Immobile dissociative adsorption on a row

Premises and notation. An infinite straight row of equivalent sites is empty at time t = 0. A diatomic molecule adsorbs by dissociating onto two neighbouring empty sites, one atom on each. Every empty neighbour pair is filled at the same constant rate k, independently of its surroundings. Atoms neither move nor desorb. The coverage θ is the fraction of occupied sites, and τ = kt is the dimensionless time. The rate k counts events per pair, so an event raises the number of occupied sites by two. P_n(t) denotes the probability that n given consecutive sites are all empty; P_1 = 1 − θ.

Problem 1. Rate equations for empty strings

Derive the equation of motion of P_n for n ≥ 1, and show how the coverage depends on P_2.

Solution. The initial state and the rates are the same everywhere along the row, so P_n depends on the length of the string and not on its position. Since atoms never leave, an empty string can be destroyed but not created. Two kinds of event destroy it.

First, a molecule may land inside the string. A string of n sites contains n − 1 neighbour pairs, all of them empty, and each is filled at rate k. The loss is k(n − 1)P_n.

Second, a molecule may land across an end, with one atom on the last site of the string and the other on the site just outside. This requires the outside site to be empty too, so n + 1 consecutive sites must be empty. The two ends together give the loss 2kP_(n+1).

In a short interval dt the probabilities of these events add to first order in dt, hence

dP_n/dt = −k(n − 1)P_n − 2kP_(n+1), with P_n(0) = 1.

For n = 1 the first term vanishes and

dθ/dt = −dP_1/dt = 2kP_2.

The factor 2 has a direct meaning: each site belongs to two pairs. At t = 0 the general equation gives dP_n/dt = −k(n + 1), which matches the n + 1 pairs that touch a string of n sites.

The equation for P_1 contains P_2, that for P_2 contains P_3, and so on. The equations form an infinite hierarchy.

Problem 2. Solution of the hierarchy

Solve the hierarchy for the initially empty row without assuming the form of the answer.

Solution. The loss inside the string is removed by the substitution Q_n = exp[(n − 1)τ]P_n. Differentiation gives

dQ_n/dτ = exp[(n − 1)τ][dP_n/dτ + (n − 1)P_n] = −2 exp[(n − 1)τ]P_(n+1) = −2 exp(−τ)Q_(n+1).

The remaining factor exp(−τ) is absorbed by a new time variable z = 1 − exp(−τ), for which dz = exp(−τ)dτ. It runs from 0 to 1 as τ runs from 0 to infinity. Then

dQ_n/dz = −2Q_(n+1), with Q_n = 1 at z = 0.

Repeated differentiation of Q_1 gives

d^m Q_1/dz^m = (−2)^m Q_(m+1),

which equals (−2)^m at z = 0. The Taylor series of Q_1 about z = 0 is therefore

Σ_(m≥0) (−2z)^m/m! = exp(−2z).

It remains to show that Q_1 equals its Taylor series. After the terms up to order m − 1, the remainder is the m-th derivative at some ξ between 0 and z, times z^m/m!. Because P_(m+1) is a probability, Q_(m+1) ≤ exp(mτ) = (1 − ξ)^(−m) at the point ξ. The magnitude of the remainder is thus at most

[2z/(1 − z)]^m/m!,

which tends to zero as m grows, for every z < 1. Hence Q_1 = exp(−2z) at every finite time.

The other functions follow from Q_(n+1) = −(1/2)dQ_n/dz. This turns exp(−2z) into itself, so all Q_n are equal to exp(−2z). Returning to the original variables,

P_n(t) = exp[−(n − 1)kt] exp{−2[1 − exp(−kt)]}.

The ratio P_(n+1)/P_n = exp(−kt) does not depend on n. Given a string of n empty sites, the next site is empty with probability exp(−kt), however long the string is.

Problem 3. Coverage, jamming and the mean-field equation

Find θ(t) and its limit at long times. Compare both with the mean-field equation, in which the two sites of a pair are treated as statistically independent.

Solution. Setting n = 1 in the result for P_n gives

θ(t) = 1 − exp{−2[1 − exp(−kt)]}.

As t → ∞ the inner exponential vanishes, and the coverage tends to the jamming value

θ_J = 1 − exp(−2) = 0.865.

In the same limit P_2 → 0 while P_1 → exp(−2). Empty sites remain, but no two of them are neighbours, so no molecule finds a place. The distance to jamming is

θ_J − θ = exp(−2){exp[2 exp(−kt)] − 1},

which at long times approaches 2 exp(−2) exp(−kt). The approach is exponential with rate k.

Statistical independence would mean P_2 = P_1² = (1 − θ)². The equation dθ/dt = 2kP_2 then becomes

dθ/dt = 2k(1 − θ)².

With θ(0) = 0, integration gives 1/(1 − θ) − 1 = 2kt, or

θ_MF(t) = 2kt/(1 + 2kt).

This tends to full coverage, with the algebraic remainder 1/(1 + 2kt).

The two results also differ at short times. Expansion to second order in τ gives

θ = 2τ − 3τ² + …,
θ_MF = 2τ − 4τ² + ….

The origin of the difference is a count of pairs. An empty pair of sites on the initially empty row is touched by three neighbour pairs, so P_2 starts to fall at the rate 3k. The product P_1² falls at the rate 4k, because each of its two factors falls at 2k. The product counts the event that fills both sites together twice.

Problem 4. The jamming value from the first event

Consider a finite row of N sites with free ends, filled until no empty pair is left. Let E_N be the mean number of sites that stay empty. Find E_N from the position of the first molecule, and obtain the empty fraction for N → ∞.

Solution. Rows too short to hold a molecule stay as they are: E_0 = 0 and E_1 = 1. For n ≥ 2 the first molecule lands on any of the n − 1 pairs with equal probability. It leaves two separate rows with n − 2 sites in total, which then fill independently. Each length from 0 to n − 2 occurs once on the left and once on the right, so

(n − 1)E_n = 2(E_0 + E_1 + … + E_(n−2)).

Subtracting this relation from the one for n + 1 gives

nE_(n+1) = (n − 1)E_n + 2E_(n−1),

which also holds for n = 1, since E_2 = 0. In terms of the increments d_n = E_(n+1) − E_n it reads

n d_n = −E_n + 2E_(n−1).

Subtracting the same relation with n replaced by n − 1 gives, for n ≥ 2,

n d_n − (n − 1)d_(n−1) = −d_(n−1) + 2d_(n−2),

and a rearrangement yields

d_n − d_(n−1) = −(2/n)(d_(n−1) − d_(n−2)).

The starting values are d_0 = 1 and d_1 = −1. Iteration gives d_n − d_(n−1) = (−2)^n/n!, and therefore

d_n = Σ_(m=0…n) (−2)^m/m!.

Summing the increments from d_0 to d_(N−1),

E_N = Σ_(m=0…N−1) (N − m)(−2)^m/m!.

A row of four sites provides a check by hand. If the first molecule takes the middle pair, which has probability 1/3, two isolated sites remain; otherwise the row fills completely. The mean number of empty sites is therefore twice this probability, and the formula for E_N gives the same value, 0.667.

As n → ∞, d_n tends to exp(−2). Since E_N/N is the average of the first N increments, it has the same limit. The mean coverage of a long jammed row is therefore 1 − exp(−2), the value found for the infinite row from the rate equations. The ends matter for short rows: ten sites retain on average 1.62 empty sites, a fraction of 0.162, which is larger than exp(−2) = 0.135.

Problem 5. Uptake as a function of coverage

Express the uptake rate through the coverage instead of the time. Determine where the mean-field rate is too small and where it is too large, and show that the two coverage curves cross once after t = 0.

Solution. Let σ = P_2 be the uptake rate divided by its initial value 2k. From P_2 = P_1 exp(−kt) and P_1 = exp{−2[1 − exp(−kt)]} it follows that exp(−kt) = 1 + (1/2)ln(1 − θ), so

σ(θ) = (1 − θ)[1 + (1/2)ln(1 − θ)].

The mean-field counterpart is σ_MF = (1 − θ)². The first expression vanishes at θ_J, the second at θ = 1.

With q = 1 − θ, the condition σ > σ_MF becomes

g(q) = q − (1/2)ln q − 1 < 0.

The function g is convex, has its minimum at q = 1/2 and vanishes at q = 1. It is negative at the minimum and tends to +∞ as q → 0, so it has one further zero q*, below 1/2. Its value is q* = 0.203, which corresponds to θ* = 1 − q* = 0.797. Below θ* the mean-field rate is too small; between θ* and θ_J it is too large.

The time needed to reach a coverage θ follows by inversion:

kt = −ln[1 + (1/2)ln(1 − θ)], for θ < θ_J,
kt_MF = θ/[2(1 − θ)].

Both are integrals of 1/(2σ) over the coverage, each with its own σ. Their difference t − t_MF starts at zero, decreases up to θ*, and increases from there on. It grows without bound as θ → θ_J, because t diverges there while t_MF stays finite. It therefore passes through zero once at a positive coverage. At this point the curves θ(t) and θ_MF(t) cross; the crossing lies at kt = 2.75. Before it the mean-field coverage is too low, afterwards too high.

The mean-field curve runs slightly below the hierarchy result up to the crossing at kt = 2.75, then climbs past the jamming value θ_J = 0.865, at which the hierarchy result levels off. Plotted are θ(t) and θ_MF(t) for the initially empty row against kt, so that the curves hold for any rate k.

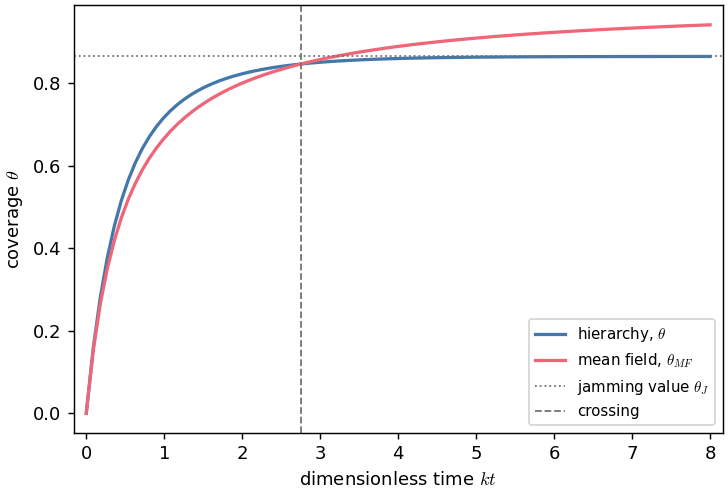

Problem 6. Chlorine on a model row of silicon sites

A surface consists of parallel, independent rows of silicon sites, each site accepting one chlorine atom. Cl₂ gas at 300 K and a pressure of 10⁻⁵ Pa is admitted at t = 0. The molecular mass is 70.9 amu. The model uses an assumed area per site of A = 0.15 nm² and an assumed reaction probability r = 0.5 for a molecule that strikes the area belonging to an empty pair. Molecules that strike elsewhere return to the gas. The premises stated at the beginning apply to every row. Find k, the coverage as a function of time, the times to reach coverages of 0.8 and 0.86, and the density of sites left empty.

Solution. For an ideal gas with a Maxwell velocity distribution, the number of molecules striking unit area per unit time is the number density p/(k_B T) times the mean inward velocity √[k_B T/(2πm)]:

Φ = p/√(2πm k_B T) = 1.81 × 10¹³ cm⁻² s⁻¹.

An infinite row has as many neighbour pairs as sites. Assigning the area A to each pair therefore covers the surface once, and the rate per empty pair is

k = rΦA = 0.0135 s⁻¹, or 1/k = 73.8 s.

Inserting k into the two coverage formulas gives the following values for the model.

Time (s) | θ from the hierarchy | θ_MF
20 | 0.378 | 0.351
100 | 0.773 | 0.730
600 | 0.865 | 0.942

In the first two lines the mean-field coverage is too low, in the last it is too high. This is the order required by Problem 5, since the crossing kt = 2.75 corresponds to 203 s.

The inverse formulas give the times to reach the two target coverages:

Target θ | t from the hierarchy (s) | t_MF (s)
0.8 | 121 | 148
0.86 | 301 | 227

The lower target is reached earlier than the mean-field equation predicts, the higher one later. A target above θ_J = 0.865 is not reached at any time, although the mean-field equation assigns it a finite time.

At jamming the density of empty sites is

exp(−2)/A = 0.902 nm⁻²,

and the density of molecules taken up is

(1/2)θ_J/A = 2.88 nm⁻².

The factor 1/2 appears because each molecule supplies two atoms.

The pressure enters through k alone, and k is proportional to p. At fixed gas temperature the coverage is therefore a function of the product pt. Doubling the pressure halves the time to every attainable coverage but leaves θ_J unchanged. Within the premises of the model, the isolated sites cannot be filled by a longer exposure or a higher pressure: each lacks the empty neighbour that a dissociating molecule needs.